## Appendix: Channel mobility and body factor from the emptying of a CCD electrode

### Data

A surface-channel silicon CCD electrode holds electrons under $0<x<L$. The end $x=0$ is closed. At $x=L$ an abruptly opened sink holds the electron charge at zero. The gate bias is fixed, with $L$ = 50 µm, width $W$ = 100 µm, oxide capacitance per area $C_{ox}$ = 3.5 × 10⁻⁸ F/cm² and $T$ = 300 K.

The electron counts below are made for this exercise and rounded as data are. The two records have separate time origins. Errors are independent standard uncertainties.

| Record | Time (ns) | Electrons left | Uncertainty |
|---|---|---|---|
| early, $N_1$ | 0 | 4.24 × 10⁷ | 10⁵ |
| early, $N_2$ | 4 | 2.87 × 10⁷ | 10⁵ |
| early, $N_3$ | 8 | 2.17 × 10⁷ | 10⁵ |
| tail, $M_1$ | 0 | 3000 | 60 |
| tail, $M_2$ | 1000 | 650 | 20 |

Find the mobility $\mu$ and the body factor $n=1+C_d/C_{ox}$, where $C_d$ is the depletion capacitance per area.

### Transport equation

Let $Q\ge 0$ be the magnitude of the electron charge per area, $q$ the elementary charge and $\phi_t=k_BT/q$. The premises are constant $\mu$ and $n$, the gradual-channel relation $d\psi_s=-dQ/(nC_{ox})$ for the surface potential, and no fringing field, trapping or generation. Drift and diffusion then give

$$\frac{\partial Q}{\partial t}=\frac{\partial}{\partial x}\left[\mu\left(\frac{Q}{nC_{ox}}+\phi_t\right)\frac{\partial Q}{\partial x}\right].$$

The ratio of drift to diffusion flux is $Q/q_T$, with $q_T=nC_{ox}\phi_t$. The sum $v=Q+q_T$ obeys

$$\frac{\partial v}{\partial t}=\frac{\mu}{2nC_{ox}}\frac{\partial^2 v^2}{\partial x^2},\qquad v(L)=q_T .$$

Multiplication by $L^2-x^2$ and two integrations by parts give

$$\frac{d}{dt}\int_0^L(L^2-x^2)\,v\,dx=\frac{\mu}{nC_{ox}}\left[Lq_T^2-\int_0^L v^2dx\right].$$

The end value enters through $q_T^2$. To first order in $q_T$ it is therefore set to zero in the early record.

### Algebraic decay

Put $v=g(t)F(u)$ with $u=x/L$, $F(0)=1$, $F'(0)=0$ and $F(1)=0$. Separation gives

$$(F^2)''=-2aF,\qquad \dot g=-\frac{a\mu g^2}{nC_{ox}L^2},\qquad g=\frac{v_m}{1+a\mu v_mt/(nC_{ox}L^2)} .$$

With $w=F^2$, one integration yields $w'^2=\frac{8a}{3}(1-w^{3/2})$. The condition $F(1)=0$ fixes $a$:

$$\sqrt{\frac{8a}{3}}=\int_0^1\frac{dw}{\sqrt{1-w^{3/2}}}=\frac23B,\qquad a=\frac{B^2}{6},$$

where $B$ is the beta function $B(2/3,1/2)$, so $a$ = 1.116. Integrating the equation for $F$ gives $\int_0^1F\,du=-w'(1)/(2a)=2/B$.

Let $X_i=N_i+WLq_T/q$ be the count belonging to $v$. If the early record starts with the profile $F$, up to the end layer, then

$$\frac1{X_3}-\frac1{X_1}=\frac{B^3q\mu t_3}{12\,nC_{ox}WL^3}.$$

The starting amplitude $v_m$ has dropped out. In the drift limit $q_T\to0$ the late total charge is $(12/B^3)\,nC_{ox}WL^3/(\mu t)$, with $12/B^3$ = 0.693. Even reflection about $x=0$ and the Aronson–Peletier theorem for the porous-medium equation extend this limit to every bounded, non-negative, non-zero start.

### Exponential tail

For $Q\ll q_T$ the equation is linear, and its slowest mode is

$$Q\propto\cos\frac{\pi x}{2L}\,e^{-t/\tau},\qquad \tau=\frac{4L^2}{\pi^2\mu\phi_t}.$$

The next mode decays nine times faster, and the tail record is taken to start after it has died out. Hence

$$\mu=\frac{4L^2}{\pi^2\phi_t\,\Delta t}\ln\frac{M_1}{M_2},$$

where $\Delta t$ is the time between the tail readings.

### Inference

The tail gives $\tau$ = 654 ns and $\mu$ = 599 cm²/(V s). With this $\mu$, the early relation, in which $X_1$ and $X_3$ also contain $n$, has the root $n$ = 1.15 between 1 and 2.

The number $N$ of electrons left in the early record is plotted against time, with $\mu$ = 599 cm²/(V s) and $n$ = 1.15 held fixed in the algebraic decay. Both this curve and the exponential drawn for comparison pass through $N_1$ and $N_3$. Only the algebraic decay also meets the middle reading $N_2$; the exponential runs above it.

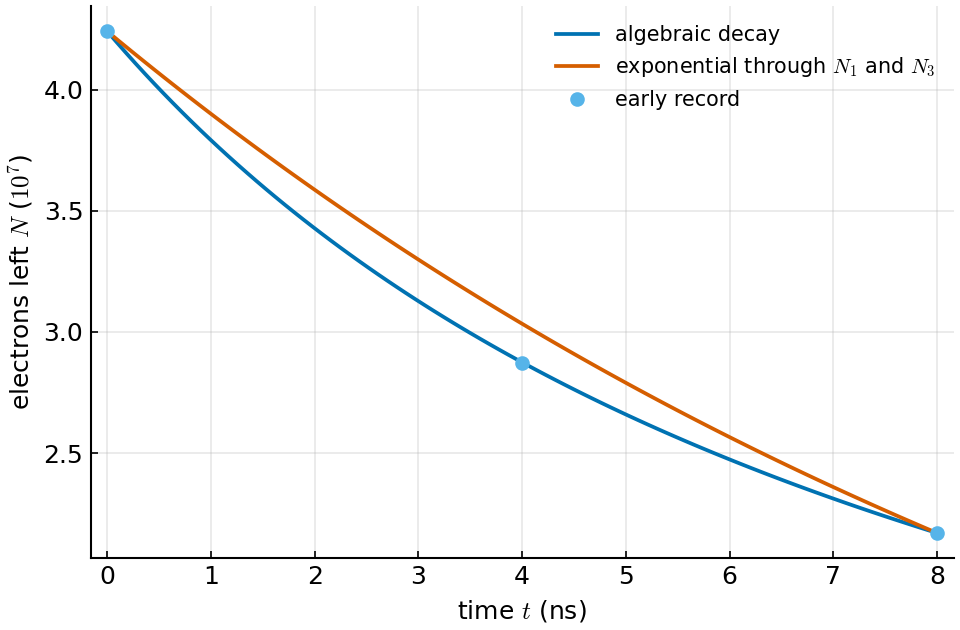

Three checks follow:

- The unused reading is predicted from $1/X_2=1/X_1+(t_2/t_3)(1/X_3-1/X_1)$ as $N_2$ = 2.87 × 10⁷, which agrees with the datum within its uncertainty.
- At $t_3$ the ratio $q_T/g$ is 0.011, so its square, the order dropped, is 1.3 × 10⁻⁴.
- At the first tail reading the peak of $Q/q_T$ is 0.014, as the linear equation requires.

### Propagation of errors

Geometry, $C_{ox}$, $T$ and times are taken as exact. Differentiating the formula for $\mu$ gives

$$\frac{d\mu}{\mu}=\frac{dM_1/M_1-dM_2/M_2}{\ln(M_1/M_2)} .$$

For $n$, take the logarithm of the early relation and use $dX_i=dN_i+(WLq_T/q)\,dn/n$:

$$S\frac{dn}{n}=\frac{d\mu}{\mu}-\frac{X_2'\,dN_1}{X_1(X_1-X_2')}+\frac{X_1\,dN_3}{X_2'(X_1-X_2')},$$

$$X_2'\equiv X_3,\qquad S=1-\frac{WLq_T}{q}\left(\frac1{X_1}+\frac1{X_3}\right).$$

Independent terms add in quadrature:

- $\mu$ = 599 ± 14 cm²/(V s)
- $n$ = 1.15 ± 0.030

The mobility error is the largest term in the error of $n$.

The depletion width follows from $C_d=\epsilon_r\epsilon_0/W_d$:

$$W_d=\frac{\epsilon_r\epsilon_0}{(n-1)C_{ox}},\qquad \frac{|dW_d|}{W_d}=\frac{|dn|}{n-1}.$$

With the compiled static dielectric constant of silicon, $\epsilon_r$ = 11.7 at 300 K (Ioffe Institute), $W_d$ = 1.95 ± 0.39 µm. The relative error of $W_d$ exceeds that of $n$ by the factor $n/(n-1)$ = 7.6.